# Reciprocal-power reproducing kernel and its long-range form

## Statement

Let $n\ge 1$ and $m\ge 0$ be integers, and let $x_<$ and $x_>$ be the smaller and the larger of $x,y>0$. The reciprocal-power kernel is

$$q(x,y)=n^2\,x_>^{-(m+1)}\,B(m+1,n)\;{}_2F_1\!\left(1-n,\,m+1;\,n+m+1;\,\frac{x_<}{x_>}\right).$$

**Reproducing property.** Let $H$ be the space of real functions on $(0,\infty)$ for which $f^{(n-1)}$ is locally absolutely continuous, $x^kf^{(k)}(x)\to0$ as $x\to\infty$ for $k=0,\dots,n-1$, and $\langle f,f\rangle$ is finite, with

$$\langle f,g\rangle=\frac{1}{(n!)^2}\int_0^\infty f^{(n)}(t)\,g^{(n)}(t)\,t^{2n+m}\,dt .$$

Then $\langle f,q(\cdot,y)\rangle=f(y)$.

**Interpolation.** For distinct nodes $x_1<\dots<x_N$ the matrix $Q_{ij}=q(x_i,x_j)$ is positive definite. The function $f(x)=\sum_i a_i\,q(x,x_i)$ with $a=Q^{-1}V$ therefore takes the given values $V_i$ at the nodes.

**Long-range form.** For $x\ge x_N$,

$$f(x)=\sum_{k=0}^{n-1}b_k\,x^{-(m+1+k)},\qquad b_k=n^2(-1)^k\binom{n-1}{k}B(m+1+k,n)\sum_i a_i x_i^k .$$

**Case for an ion and a neutral molecule.** Put $x=(r/\ell)^2$ with $\ell=1$ Å, $m=1$ and $n=2$. Then

$$q(x,y)=\frac{2}{3x_>^2}-\frac{x_<}{3x_>^3},$$

and beyond the last node

$$f=-\frac{C_4}{r^4}-\frac{C_6}{r^6},\qquad C_4=-\frac{2\ell^4}{3}\sum_i a_i,\qquad C_6=\frac{\ell^6}{3}\sum_i a_ix_i .$$

## Proof

**Integral form.** Define

$$K(x,y)=n^2\int_{x_>}^\infty (t-x)^{n-1}(t-y)^{n-1}\,t^{-(2n+m)}\,dt .$$

The substitution $t=x_>/u$, with $z=x_</x_>$, gives

$$K=n^2x_>^{-(m+1)}\int_0^1u^m(1-u)^{n-1}(1-zu)^{n-1}\,du .$$

By Euler's integral this is $q(x,y)$.

**Reproduction.** Differentiating the integral form $n$ times with respect to $x$ gives, for $x\ne y$,

$$\partial_x^n q(x,y)=n^2(-1)^n(n-1)!\,(x-y)^{n-1}\,x^{-(2n+m)}\quad(x>y),$$

and zero for $x<y$. Inserted in the inner product, the powers of $t$ cancel:

$$\langle f,q(\cdot,y)\rangle=\frac{(-1)^n}{(n-1)!}\int_y^\infty (t-y)^{n-1}f^{(n)}(t)\,dt .$$

Repeated integration by parts turns the right side into $f(y)$, since the decay conditions remove the boundary terms at infinity.

**Positive definiteness.** Let $\theta$ be the unit step. The integral form gives

$$\sum_{ij}c_ic_jQ_{ij}=n^2\int_0^\infty\Big[\sum_i c_i\,\theta(t-x_i)(t-x_i)^{n-1}\Big]^2t^{-(2n+m)}\,dt\ \ge 0 .$$

If this vanishes, so does the bracket almost everywhere. On $(x_1,x_2)$ it contains the first term alone, so $c_1=0$. The following intervals give $c_2=0$, and so on to $c_N=0$.

**Tail.** For $x\ge x_N$ every node is $x_<$. Expanding $(1-zu)^{n-1}$ by the binomial theorem and integrating each power of $u$ gives $b_k$. For $m=1$, $n=2$ the beta functions are $B(2,2)=1/6$ and $B(3,2)=1/12$, so $b_0=\tfrac23\sum_i a_i$ and $b_1=-\tfrac13\sum_i a_ix_i$.

## Inverse problem: Li⁺ with H₂

Let $r$ be the distance from Li⁺ to the midpoint of a rigid H₂ molecule and $\theta$ the angle between this line and the molecular axis. The isotropic radial term is $V_0(r)=\tfrac12\int_0^\pi V(r,\theta)\sin\theta\,d\theta$, with its zero at infinite separation. The following energies were made for this exercise and rounded to 0.1 meV.

| $r$ / Å | $V_0$ / meV |
|---|---|
| 2.0 | −200.3 |
| 3.0 | −75.0 |
| 4.0 | −24.1 |
| 5.0 | −9.5 |

The model takes $V_0$ as a sum of the four kernel sections at these nodes, with $m=1$ and $n=2$. Its $r^{-4}$ term is taken as the induction energy of a point charge $e$. The distances carry no error, and the rounding errors are taken as independent and uniform within half a step on either side.

Find $C_4$, $C_6$ and the mean polarizability volume $\alpha'$ of the model molecule, with their standard deviations. Then predict $V_0$ at 6.0 Å.

## Solution

**Answer.**

| Quantity | Value | Standard deviation |
|---|---|---|
| $C_4$ / (eV Å⁴) | 5.70 | 0.0741 |
| $C_6$ / (eV Å⁶) | 5.88 | 1.44 |
| $\alpha'$ / Å³ | 0.792 | 0.0103 |
| $V_0$ at 6.0 Å / meV | −4.53 | 0.0267 |

**Coefficients.** Solving $Qa=V$ gives $a_1,\dots,a_4$ = −6950, −1.34 × 10⁴, 1.43 × 10⁴ and −2500 meV. The two sums in the long-range form then give $C_4$ and $C_6$.

The full kernel model is compared with its long-range form, continued inward below the last node, for $m=1$, $n=2$ and the four given energies; both are drawn as $-r^4V_0$, which turns the long-range form into $C_4+C_6/r^2$. The two curves coincide from 5.0 Å outward and fall towards $C_4$. At 2.0 Å they are far apart, with 3.20 eV Å⁴ for the model and 7.17 eV Å⁴ for the continued long-range form.

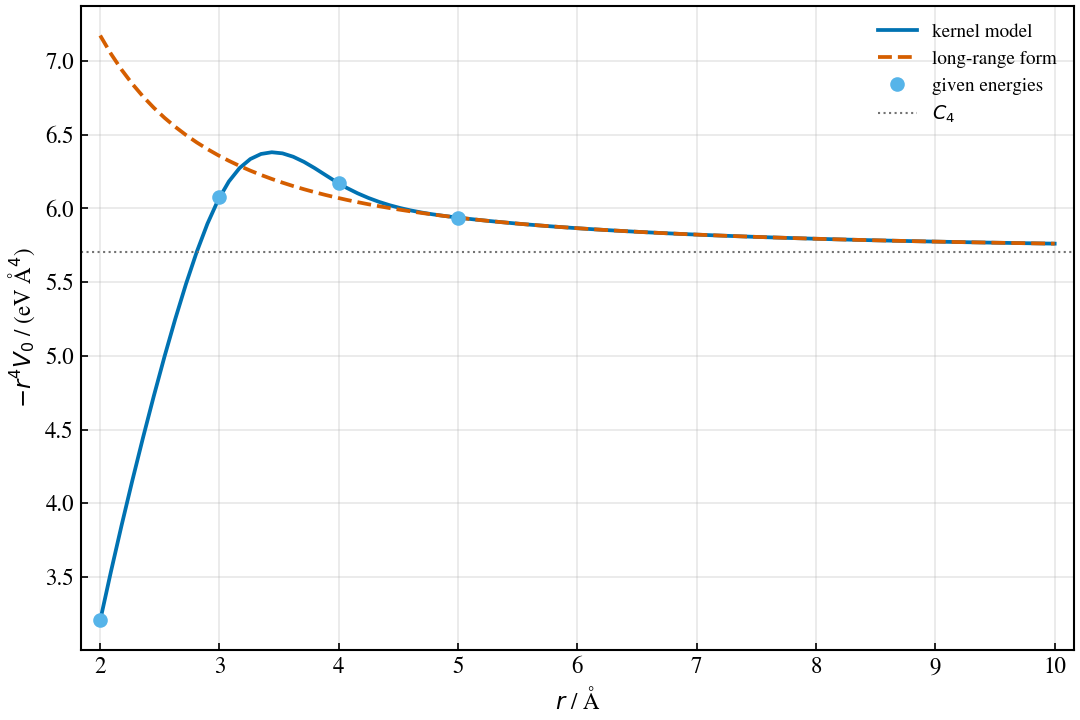

**Polarizability.** At the molecule the ion's field is $F=e/(4\pi\varepsilon_0r^2)$. With polarizabilities $\alpha_\parallel$ and $\alpha_\perp$ along and across the axis, the induction energy is $-\tfrac12F^2(\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta)$. Its orientation average is $-\tfrac12F^2\bar\alpha$ with $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$. Setting $\bar\alpha=4\pi\varepsilon_0\alpha'$ and comparing with $-C_4/r^4$ gives

$$\alpha'=\frac{8\pi\varepsilon_0C_4}{e^2}.$$

**How the errors carry through.** Since $a=Q^{-1}V$ is linear in the data, so are the tail coefficients:

$$C_4=\sum_iw_iV_i,\quad w_i=-\frac{2\ell^4}{3}\sum_j(Q^{-1})_{ji},\qquad C_6=\sum_iu_iV_i,\quad u_i=\frac{\ell^6}{3}\sum_jx_j(Q^{-1})_{ji}.$$

| $r$ / Å | $w_i$ / Å⁴ | $u_i$ / Å⁶ |
|---|---|---|
| 2.0 | 5.26 | −131 |
| 3.0 | −88.3 | 2210 |
| 4.0 | 936 | −2.34 × 10⁴ |
| 5.0 | −2390 | 4.41 × 10⁴ |

The outermost energy has the weight of largest magnitude in $C_4$.

An error $\epsilon_i$ in $V_i$ shifts $C_4$ by $w_i\epsilon_i$. For a rounding step $\Delta$, each error has mean zero and variance

$$s^2=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}\epsilon^2\,d\epsilon=\frac{\Delta^2}{12}.$$

Independence removes the cross terms between different data, so

$$\sigma_4^2=s^2\sum_iw_i^2,\qquad \sigma_6^2=s^2\sum_iu_i^2,\qquad \operatorname{cov}(C_4,C_6)=s^2\sum_iw_iu_i .$$

The standard deviation of $\alpha'$ is $8\pi\varepsilon_0\sigma_4/e^2$. Without any statistical premise, $|\epsilon_i|\le\Delta/2$ and the triangle inequality give $|\delta C_4|\le\tfrac12\Delta\sum_i|w_i|$, which is 0.171 eV Å⁴ here.

**Prediction.** The point at 6.0 Å lies beyond the last node, so $V_0=-C_4/r^4-C_6/r^6$ applies, with variance

$$\sigma_V^2=\frac{\sigma_4^2}{r^8}+\frac{2\operatorname{cov}(C_4,C_6)}{r^{10}}+\frac{\sigma_6^2}{r^{12}} .$$

The correlation coefficient $\operatorname{cov}(C_4,C_6)/(\sigma_4\sigma_6)$ is −0.993. Its negative sign makes the middle term lower the variance: without that term the standard deviation would come out as 0.0650 meV instead of 0.0267 meV.